\textbf{Question: Which line makes this bake-out time wrong?}

A moulding compound layer of thickness $L=$ 1 mm is uniformly wet. One face is bonded to a large copper pad; the other is held at zero humidity. I want the bake time after which the residual fraction $f$ (moisture left divided by initial moisture) is 0.05. The diffusivity at the bake temperature is an assumed $D=$ 5 $\mu\mathrm{m}^2/\mathrm{s}$.

\textbf{The following attempt is wrong.} A uniformly wet slab of thickness $a$, dried from both faces, has at late times
\begin{equation}
f=\frac{8}{\pi^2}\,e^{-\pi^2Dt/a^2}.
\end{equation}
My layer has thickness $L$, so I set
\begin{equation}
a=L
\end{equation}
and obtain
\begin{equation}
t_{\text{wrong}}=\frac{L^2}{\pi^2D}\ln\frac{8}{\pi^2 f},
\end{equation}
which is 15.7 h.

\bigskip
\textbf{Answer}

I take the copper as impermeable, the flow as one-dimensional, and $D$ as constant and independent of the concentration $c$, with the layer at the bake temperature from $t=0$.

\textbf{The symptom.} Put $x=0$ at the copper and $x=L$ at the open face. With $a=L$, the late-time profile behind your formula is $c=A\sin(\pi x/L)\,e^{-\pi^2Dt/L^2}$, where $A$ is a constant. The flux $J=-D\,\partial c/\partial x$ at the two faces is then
\begin{equation}
J(0,t)=-\frac{\pi DA}{L}e^{-\pi^2Dt/L^2},\qquad
J(L,t)=+\frac{\pi DA}{L}e^{-\pi^2Dt/L^2}.
\end{equation}
Both fluxes point out of the layer and are equally large, so half of the escaping moisture passes through the copper. That contradicts the sealed face.

\textbf{The faulty line.} It is $a=L$. Reflect the layer in the copper face: the result is a uniformly wet slab of thickness $2L$ with two dry faces, and symmetry makes the flux vanish at its mid-plane. Your layer is one half of that slab, so $a=2L$.

\textbf{The mended derivation.} The conditions are
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\quad
\left.\frac{\partial c}{\partial x}\right|_{x=0}=0,\quad
c(L,t)=0,\quad c(x,0)=c_0 .
\end{equation}
The modes that meet both boundary conditions are $\cos k_nx$ with $k_n=(2n+1)\pi/(2L)$, $n=0,1,2,\dots$ Projecting the uniform start on them gives
\begin{equation}
c(x,t)=\sum_{n=0}^{\infty}\frac{2c_0(-1)^n}{k_nL}\cos(k_nx)\,e^{-Dk_n^2t}.
\end{equation}
Averaging over the layer and dividing by $c_0$ gives the residual fraction
\begin{equation}
r(t)=\sum_{n=0}^{\infty}\frac{8}{(2n+1)^2\pi^2}
\exp\!\left[-\frac{(2n+1)^2\pi^2Dt}{4L^2}\right].
\end{equation}
Keeping the $n=0$ term and setting it equal to $f$ yields
\begin{equation}
\boxed{t=\frac{4L^2}{\pi^2D}\ln\frac{8}{\pi^2f}}
\end{equation}
At this time the terms dropped add up to a fraction 2.3 × 10⁻¹¹ of $f$.

\textbf{The size of the error.} The bake takes 62.7 h, four times your 15.7 h. Stopping at $t_{\text{wrong}}$ leaves, by the full series, a residual fraction of 0.404, which is 8.08 times the target of 0.05. The factor of four follows from the geometry; the hours belong to the model with the assumed $D$.

The sealed layer is still far above the target at $t_{\text{wrong}}$, where the curve for two dry faces has already reached it, and gets there only at $t$. The curves show the residual fraction from the full series for $a=2L$ and $a=L$, with $L=$ 1 mm and $D=$ 5 $\mu\mathrm{m}^2/\mathrm{s}$ held fixed. On the logarithmic time axis they have the same shape, shifted by the factor of four.

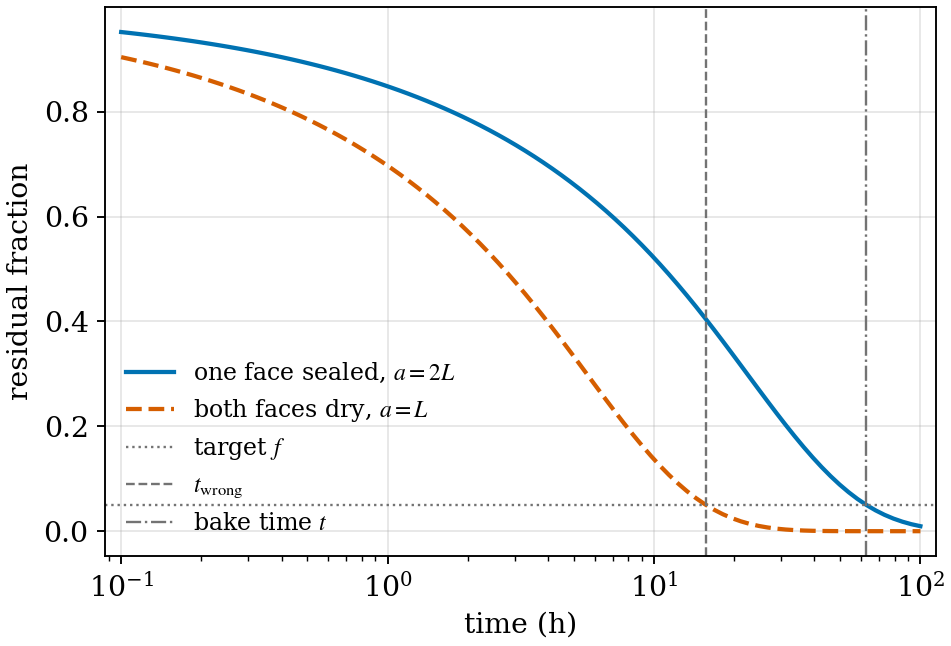

